Heller–McConnell law for β protons and the CH₂ splitting of n-propyl

I want the isotropic hyperfine splitting of a proton on the carbon next to a π-radical centre, first at fixed geometry and then averaged over internal rotation. I call the radical carbon Cα, its neighbour Cβ, and the hydrogen nuclei on Cβ the β protons. In n-propyl, CH₃CH₂CH₂•, the atom Cβ carries two β protons and the terminal carbon Cγ.

1. Geometry and premises

I put the x axis along the bond from Cα to Cβ and the z axis along the radical 2p orbital, which I call p_α. The three other bonds of Cβ are numbered j = 1, 2, 3. The dihedral angle θ_j is the angle between the z axis and the projection of bond j on the yz plane. Thus θ = 0 means that the bond eclipses the axis of p_α, and θ = π/2 that it lies in the nodal plane of p_α.

P1. Cα is trigonal planar, Cβ is tetrahedral, and the group on Cβ turns rigidly about x. With φ the dihedral angle of bond 3,

θ₁ = φ + 2π/3,  θ₂ = φ − 2π/3,  θ₃ = φ.  (1)

P2. I use seven real orthonormal orbitals: p_α, three sp³ hybrids f_j on Cβ, and three partner orbitals h_j at the far ends of the bonds. For a CH bond h_j is the hydrogen 1s orbital. There are seven electrons, two from each bond and one from Cα. They occupy the levels of a one-electron Hamiltonian H, in a single determinant with the same spatial orbitals for both spins.

P3. The diagonal elements of H are ε_p for p_α, ε_f for each f_j and ε_h for each h_j. Within a bond, ⟨f_j|H|h_j⟩ = b ≠ 0. The two carbons interact through a two-centre term that is symmetric about x, with the element t ≠ 0 between p_α and the parallel 2p orbital of Cβ. All other elements are zero. In n-propyl bond 3 is Cβ–Cγ and h₃ is a hybrid on Cγ; I give this bond the same parameters as the CH bonds.

P4. At proton j the orbital h_j has the hydrogen 1s density 1/(πa₀³), where a₀ is the Bohr radius, and the other basis orbitals vanish.

P5. The radical tumbles fast enough to average the dipolar hyperfine coupling to zero. I treat the remaining Fermi contact coupling to first order in a strong field and give the electron its free g factor.

Two further premises enter in sections 5 and 7.

2. From spin population to splitting

Let σ be the density of up spins minus that of down spins in the state m_S = +1/2. With dimensionless spin operators, the contact interaction with proton j at position R_j is A_j S·I_j, where

A_j = (2μ₀/3) g_e μ_B g_p μ_N σ(R_j).

Here μ_B and μ_N are the Bohr and nuclear magnetons, and I take both g factors, g_e and g_p, as positive. In a field B the first-order energies are g_e μ_B B m_S + Σ A_j m_S m_j, plus a nuclear Zeeman term that does not change in an EPR transition. At angular frequency ω the resonances therefore lie at

B = ħω/(g_e μ_B) − Σ a_j m_j,  a_j = A_j/(g_e μ_B).

The quantity a_j is the splitting in field units, and it has the sign of σ(R_j).

By P2 the doubly occupied orbitals cancel in σ. This leaves σ = ψ², where ψ is the singly occupied orbital. If ρ_j is the squared coefficient of h_j in ψ, P4 gives

a_j = a_H ρ_j,  a_H = (2μ₀/3) g_p μ_N/(πa₀³).  (2)

My task is now to find ρ_j as a function of θ_j.

3. The π group orbital

By P1 bond j points along the unit vector with x, y, z components 1/3, (2√2/3) sin θ_j, (2√2/3) cos θ_j. An sp³ hybrid has amplitude 1/2 on the 2s orbital and √3/2 on the 2p orbital along its bond. In terms of the orbitals s, p_x, p_y, p_z of Cβ,

f_j = s/2 + (√3/6) p_x + √(2/3) (p_y sin θ_j + p_z cos θ_j).  (3)

The overlap of two such hybrids is 1/3 + (2/3) cos(θ_i − θ_j). It equals 1 for i = j and 0 otherwise, as P2 requires.

The two-centre term is even under the reflection z → −z. The orbital p_α is odd under it, while s, p_x and p_y are even, so their elements with p_α vanish. The p_z part of (3) leaves

⟨p_α|H|f_j⟩ = t u_j,  u_j = √(2/3) cos θ_j.  (4)

For the angles (1), the sums Σ exp(iθ_j) and Σ exp(2iθ_j) are each proportional to the sum of the three cube roots of unity, which is zero. Taking real and imaginary parts and using the double-angle formulas, I get

Σ cos θ_j = Σ sin θ_j = Σ sin θ_j cos θ_j = 0,
Σ cos²θ_j = Σ sin²θ_j = 3/2.  (5)

Hence u_j, v_j = √(2/3) sin θ_j and w_j = 1/√3 are three orthonormal vectors. I use them to recombine the hybrids, and in the same way the partner orbitals. The combinations made with u are

Z = Σ u_j f_j,  Q = Σ u_j h_j.  (6)

Inserting (3) and using (5) shows that Z is the p_z orbital of Cβ. The orbital Q is the matching group orbital of π symmetry: its coefficients follow the z coordinates of the three partner atoms.

The three bonds have equal parameters, so this orthogonal transformation produces three identical pairs of orbitals, each with energies ε_f and ε_h and internal coupling b. By (4), p_α couples to Z with the element t Σ u_j² = t. Its couplings to the other two pairs are t Σ u_j v_j = 0 and t Σ u_j w_j = 0.

The seven-orbital problem has thus split into two isolated pairs and a chain p_α–Z–Q with couplings t and b. None of these blocks contains φ. The whole dependence on the angle has gone into the coefficients u_j of (6).

4. The singly occupied orbital

The levels of an isolated pair are the roots of

d(E) = (E − ε_f)(E − ε_h) − b².  (7)

I call the bonding root ε₋ and the antibonding root ε₊. Since d(ε_h) = −b² is negative, ε₋ < ε_h < ε₊.

For the chain I write ψ = c_p p_α + c_Z Z + c_Q Q. The eigenvalue equations are

(E − ε_p) c_p = t c_Z,
(E − ε_f) c_Z = t c_p + b c_Q,
(E − ε_h) c_Q = b c_Z.  (8)

They have a nonzero solution when the determinant

D(E) = (E − ε_p) d(E) − t²(E − ε_h)  (9)

vanishes. This cubic is negative far below all levels and positive far above them. In between, D(ε₋) = t²(ε_h − ε₋) is positive and D(ε₊) = −t²(ε₊ − ε_h) is negative. The three sign changes place the roots in the order

E₁ < ε₋ < E₂ < ε₊ < E₃.

Six electrons fill E₁ and the two isolated bonding levels at ε₋. The seventh goes into E₂, so the middle state of the chain is the singly occupied orbital.

To get its coefficients I multiply the second equation of (8) by b and replace b c_Z by means of the third. This gives d(E₂) c_Q = t b c_p, where d(E₂) is nonzero because E₂ lies strictly between ε₋ and ε₊. The third equation then supplies c_Z:

λ ≡ c_Q/c_p = t b/d(E₂),
ν ≡ c_Z/c_p = t (E₂ − ε_h)/d(E₂).  (10)

Normalisation fixes the spin population of the radical orbital,

ρ_α = c_p² = 1/(1 + λ² + ν²).  (11)

Writing d(E) = (E − ε₋)(E − ε₊) and splitting into partial fractions, I find

λ = −[t b/(ε₊ − ε₋)] [1/(E₂ − ε₋) + 1/(ε₊ − E₂)].

Both denominators in the last bracket are positive. The admixtures of the bonding and the antibonding group orbital therefore add at the hydrogens, and λ cannot vanish. This mixing is the hyperconjugation that carries spin to the β protons.

5. The angular law

By (6) the coefficient of h_j in ψ is c_Q u_j = λ c_p u_j. Squaring it,

ρ_j = (2/3) ρ_α λ² cos²θ_j.

With (2), the splitting produced by the mixing is

a_j = ρ_α B₂ cos²θ_j,  B₂ = (2/3) a_H λ².  (12)

The coefficient B₂ is positive, whatever the signs of t and b. Neither B₂ nor ρ_α depends on φ, because the chain does not. I have made no expansion in t.

The case ε_h = ε_p has a short closed form. Equation (9) then has the root E = ε_p. It lies between ε₋ and ε₊ because ε_h does, so it is E₂. There d = −b², and (10) to (12) become

λ = −t/b,  ν = 0,
ρ_α = b²/(b² + t²),  B₂ = (2/3) a_H (t/b)².  (13)

The hybrid energy ε_f has dropped out.

Equation (12) vanishes for a proton in the nodal plane, so the mixing supplies no constant term. To allow for spin density beyond the determinant of P2, I add a premise.

P6. Any further contribution to the splitting is linear in the spin-density matrix of the 2p shell of Cα, with fixed coefficients that respect the mirror plane through Cα, Cβ and the proton.

I resolve p_α into a component cos θ in that plane and a component sin θ perpendicular to it. The matrix has diagonal elements ρ_α cos²θ and ρ_α sin²θ, and an off-diagonal element proportional to ρ_α sin θ cos θ. The reflection reverses the off-diagonal element and leaves the density at the proton unchanged, so its coefficient is zero. What remains has two constants K₁ and K₂:

ρ_α (K₁ cos²θ + K₂ sin²θ) = ρ_α [K₂ + (K₁ − K₂) cos²θ].

A difference K₁ − K₂ would shift B₂ without changing the angular form. As part of P6 I assume K₁ = K₂ and call the common value B₀. Adding this to (12) gives the Heller–McConnell law,

a_β(θ) = ρ_α (B₀ + B₂ cos²θ).  (14)

Here B₂ follows from the orbital mixing, while B₀ is an independent parameter. For B₀ > 0 the splitting is positive at every angle.

6. Three methyl protons

If all three bonds on Cβ are CH bonds, I can sum (14) over them. By (5),

a₁ + a₂ + a₃ = 3ρ_α (B₀ + B₂/2)  (15)

at every φ. The sum therefore keeps this value under any distribution of φ, provided that the three bonds keep the spacing (1).

For a methyl group the torsional energy is unchanged by φ → φ + 2π/3, since this turn permutes identical atoms. The three protons then have equal thermal averages, each one third of (15):

a_Me = ρ_α (B₀ + B₂/2).  (16)

This value contains neither the barrier height nor the temperature. I use it as the reference for the CH₂ group, with the same ρ_α, B₀ and B₂.

7. Thermal average in a twofold potential

P7. The torsion is a classical rotation with constant moment of inertia, in equilibrium at temperature T in the potential

U(φ) = (V/2) [1 − cos 2(φ − φ₀)],  (17)

with barrier height V > 0 and a minimum at φ₀. All parameters are independent of T. The correlation time τ of the torsion satisfies g_e μ_B ρ_α B₂ τ/ħ ≪ 1. This is the motional-narrowing limit, in which the line positions are set by the thermal mean of (14).

With constant moment of inertia the integral over angular momentum cancels from every average over φ. The remaining weight is exp(−U/kT), with k the Boltzmann constant. I put

χ = φ − φ₀,  κ = V/(2kT),

so that the weight is proportional to exp(κ cos 2χ). The modified Bessel functions of integer order have the representation

I_n(κ) = (1/2π) ∫ cos(nξ) exp(κ cos ξ) dξ,  ξ from 0 to 2π.

The substitution ξ = 2χ covers this interval twice, in both the numerator and the denominator of an average. Hence

⟨cos 2χ⟩ = I₁(κ)/I₀(κ) ≡ r(κ),  ⟨sin 2χ⟩ = 0,  (18)

the second because the weight is even in χ.

A bond whose dihedral angle is θ₀ at the minimum has θ = θ₀ + χ, and

cos²θ = (1/2) [1 + cos 2θ₀ cos 2χ − sin 2θ₀ sin 2χ].

Averaging with (18),

⟨cos²θ⟩ = (1/2) [1 + cos 2θ₀ · I₁(κ)/I₀(κ)].  (19)

For θ₀ = 0 this is (1 + I₁/I₀)/2, and for θ₀ = π/2 it is (1 − I₁/I₀)/2. Other equilibrium angles give values between these two.

I also need the behaviour of r. Differentiating the ratio of integrals in (18) gives

dr/dκ = ⟨cos²2χ⟩ − ⟨cos 2χ⟩².

This is the variance of a quantity that is not constant, so it is positive. Using cos²2χ = (1 + cos 4χ)/2 and the recurrence I₂ = I₀ − 2I₁/κ, I obtain

dr/dκ = 1 − r/κ − r² > 0.  (20)

For small κ, expanding the weight as 1 + κ cos 2χ gives r ≈ κ/2. For large κ the weight concentrates where cos 2χ = 1, so r tends to 1. Thus r rises monotonically from 0 to 1 as the temperature falls.

8. The CH₂ group of n-propyl

Now φ is the dihedral angle of the Cβ–Cγ bond, and the protons sit at θ₁ and θ₂. A half turn about x carries the planar radical end into itself, so U(φ + π) = U(φ). I treat the terminal methyl as a structureless group. The reflection y → −y then turns conformation φ into −φ, so U(−φ) = U(φ). These symmetries restrict (17) to

U(φ) = (V/2) (1 + η cos 2φ),  η = ±1.  (21)

For η = +1 the minimum is at φ₀ = π/2, with the Cβ–Cγ bond in the nodal plane. For η = −1 it is at φ₀ = 0, with that bond eclipsing the axis of p_α. In both cases cos 2φ₀ = −η and sin 2φ₀ = 0.

The protons have θ₀ = φ₀ ± 2π/3, so

cos 2θ₀ = cos 2φ₀ cos(4π/3) = η/2

for both of them. Equation (19) becomes

⟨cos²θ₁⟩ = ⟨cos²θ₂⟩ = 1/2 + ηr/4.  (22)

I check this against (5). For the Cβ–Cγ bond, (19) gives ⟨cos²φ⟩ = (1 − ηr)/2, and adding twice (22) returns 3/2.

The two protons thus share one mean splitting ā. Since m₁ + m₂ takes the values −1, 0, 0, 1, they divide each line of the spectrum into a 1:2:1 triplet of spacing ā. From (14), (16) and (22),

ā(T) = a_Me + η (ρ_α B₂/4) · I₁(V/2kT)/I₀(V/2kT).  (23)

This result holds under P1 to P7 and the symmetry (21). Because dκ/dT = −κ/T, its slope is

dā/dT = −η (ρ_α B₂/4) (κ/T) (1 − r/κ − r²).  (24)

By (20), the splitting falls on warming if the Cβ–Cγ bond prefers the nodal plane, and rises if that bond prefers the eclipsed position. As T → 0 the classical model tends to ρ_α (B₀ + 3B₂/4) for η = +1 and to ρ_α (B₀ + B₂/4) for η = −1. For V ≪ kT both branches approach the methyl value:

ā ≈ a_Me + η ρ_α B₂ V/(16kT).  (25)

Since r is monotonic, (23) can be inverted when a_Me and ρ_α B₂ are known. The sign of ā − a_Me gives η. Its magnitude, which lies between 0 and ρ_α B₂/4, gives a unique V.

9. Numerical illustration

I take a model n-propyl radical with ε_h = ε_p and the assumed couplings t = −2 eV and b = −5 eV. I also assume the rounded value g_p = 5.6, a constant term B₀ = 0.2 mT and a barrier V = 20 meV. All the numbers below belong to this model. They are quoted in millitesla (1 mT = 10 G).

Equation (2) gives a_H = 50.9 mT. From (13), the radical orbital keeps the spin population ρ_α = 0.862, the group orbital Q holds the remaining 0.138, and B₂ = 5.43 mT. The methyl reference (16) is a_Me = 2.51 mT, and the factor multiplying the Bessel ratio in (23) is ρ_α B₂/4 = 1.17 mT.

Evaluating (23) for both positions of the minimum:

T (K) | κ | I₁/I₀ | ā for η = +1 (mT) | ā for η = −1 (mT)
100 | 1.160 | 0.500 | 3.10 | 1.93
150 | 0.774 | 0.360 | 2.93 | 2.09
200 | 0.580 | 0.279 | 2.84 | 2.19
300 | 0.387 | 0.190 | 2.73 | 2.29

The classical low-temperature limits are 3.68 mT for η = +1 and 1.34 mT for η = −1. At 300 K the two branches lie 0.222 mT above and below a_Me, where the high-temperature form (25) gives 0.226 mT.

With the Cβ–Cγ bond preferring the nodal plane, the CH₂ splitting of the model falls by 0.36 mT between 100 K and 300 K, and (24) gives a slope of −0.00150 mT/K at 200 K. With that bond preferring the eclipsed position, the splitting rises by the same amount over the same interval.

I compare the full result (23) with its high-temperature form (25) in the figure, as functions of T for both signs of η, at fixed V = 20 meV and ρ_α B₂/4 = 1.17 mT. The two branches are mirror images about the methyl value a_Me = 2.51 mT and approach it on warming. The form (25) follows them closely near 300 K but increasingly overestimates their distance from a_Me on cooling, because its correction grows as 1/T while the Bessel ratio stays below 1.

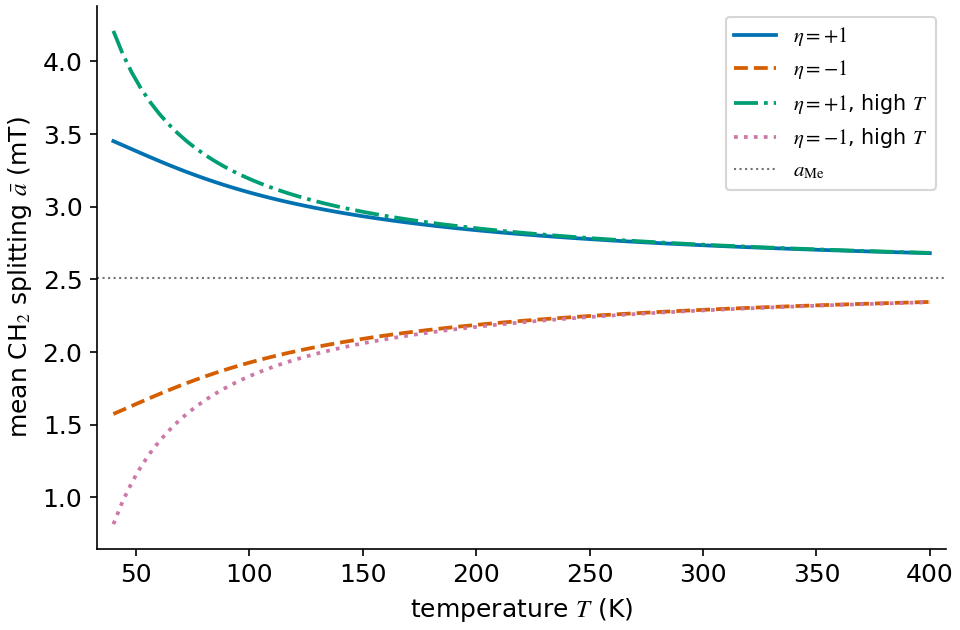

